## Absorption peak of an oxide gate on a silicon microring

**Problem.** I model the titanium-doped indium oxide gate on a silicon microring as a uniform, local, isotropic Drude film. The vacuum wavelength is 1550 nm. The film parameters are assumed:

- background permittivity $\varepsilon_\infty$ = 4
- electron mass $m$ = 0.3 $m_e$
- collision rate $\gamma$ = 10¹⁴ s$^{-1}$
- thickness $t$ = 1 nm

The optical field in the film is normal to it, and its displacement amplitude $D_0$ is uniform over the gate area $A$. I hold $D_0$ and the energy $U$ stored in the ring fixed as the electron density $N$ varies. Their ratio enters through the assumed length $\ell = 2\varepsilon_0U/(AD_0^2)$ = 10000 nm.

Find the density of greatest absorption, the loss function there, and the quality factor $Q_\text{ox}$ set by film absorption alone.

**Solution.** *Loss at fixed $D$.* I use the time factor $e^{-i\omega t'}$, with $t'$ the time, and write $1/\varepsilon = a - ib$, so $b = \mathrm{Im}(-1/\varepsilon)$. For $D = D_0\cos\omega t'$ the field is

$$E = \frac{D_0}{\varepsilon_0}\,(a\cos\omega t' - b\sin\omega t').$$

The cycle average of $E\,dD/dt'$ is the absorbed power per volume, $\omega D_0^2b/(2\varepsilon_0)$. At fixed $D_0$ and $\omega$, I therefore maximise $b$.

*Drude film.* The equation of motion $m\dot v = -eE - m\gamma v$ gives

$$\varepsilon = \varepsilon_\infty - \frac{Ne^2}{\varepsilon_0m\,\omega(\omega+i\gamma)} = \varepsilon_\infty(1 - s + isq),$$

$$s = \frac{Ne^2}{\varepsilon_0m\varepsilon_\infty(\omega^2+\gamma^2)}, \qquad q = \frac{\gamma}{\omega}.$$

Hence

$$\frac1b = \frac{\varepsilon_\infty}{q}\left[\frac1s + (1+q^2)s - 2\right].$$

The first two terms in the bracket are positive with a fixed product, so their sum is least when they are equal, at $s = 1/\sqrt{1+q^2}$. This gives

$$N_\text{pk} = \frac{\varepsilon_0m\varepsilon_\infty\,\omega\sqrt{\omega^2+\gamma^2}}{e^2},$$

$$b_\text{pk} = \frac{\gamma}{2\varepsilon_\infty(\sqrt{\omega^2+\gamma^2}-\omega)} = \frac{\sqrt{\omega^2+\gamma^2}+\omega}{2\varepsilon_\infty\gamma}.$$

As $\gamma/\omega\to0$, $b_\text{pk}$ approaches $\omega/(\varepsilon_\infty\gamma)$.

*Density.* I insert

- $\omega = 2\pi c/\lambda$ = 1.215 × 10¹⁵ s$^{-1}$
- $\sqrt{\omega^2+\gamma^2}$ = 1.219 × 10¹⁵ s$^{-1}$
- $m$ = 2.733 × 10⁻³¹ kg

and obtain

**$N_\text{pk}$ = 5.587 × 10²⁰ cm$^{-3}$.**

The real part of $\varepsilon$ vanishes at $s=1$, which is $N_0$ = 5.606 × 10²⁰ cm$^{-3}$. Since $N_\text{pk}/N_0 = 1/\sqrt{1+q^2}$, the absorption peak lies below this density, here by 0.34 %.

*Loss function.* The second form of $b_\text{pk}$ gives

**$b_\text{pk}$ = 3.043**, a pure number.

At $N_0$ the loss function equals $\omega/(\varepsilon_\infty\gamma)$ = 3.038, so the small-$\gamma$ expression for the peak is its value at the zero of $\mathrm{Re}\,\varepsilon$.

The plot below shows $b$ against $N$ for the collision rate used here and for two and four times that rate, with $\lambda$ = 1550 nm, $\varepsilon_\infty$ = 4 and $m$ = 0.3 $m_e$ held fixed. A larger $\gamma$ lowers and broadens the peak and moves it to a slightly higher density.

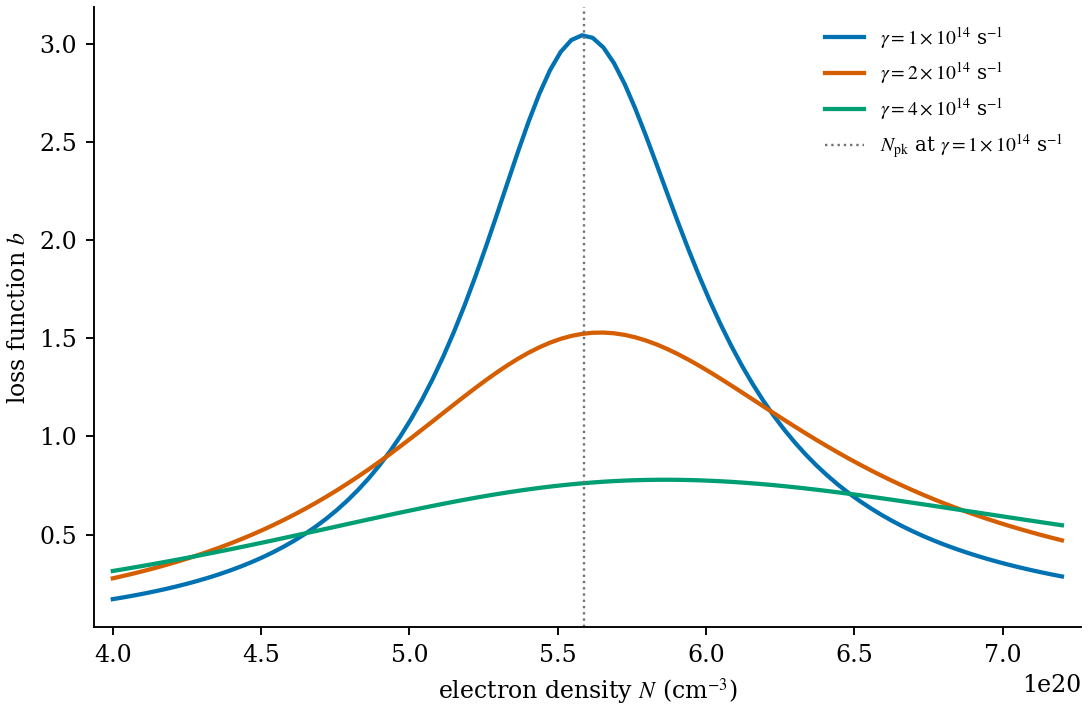

*Ring.* The film absorbs $P = \omega AtD_0^2b/(2\varepsilon_0)$. With $Q_\text{ox} = \omega U/P$,

$$Q_\text{ox} = \frac{2\varepsilon_0U}{AD_0^2\,t\,b} = \frac{\ell}{t\,b}.$$

At the peak this is 10000 nm / (1 nm × 3.043), so

**$Q_\text{ox}$ = 3290.**

Because $b$ is greatest at $N_\text{pk}$, this is the lowest $Q_\text{ox}$ that the model reaches as $N$ varies.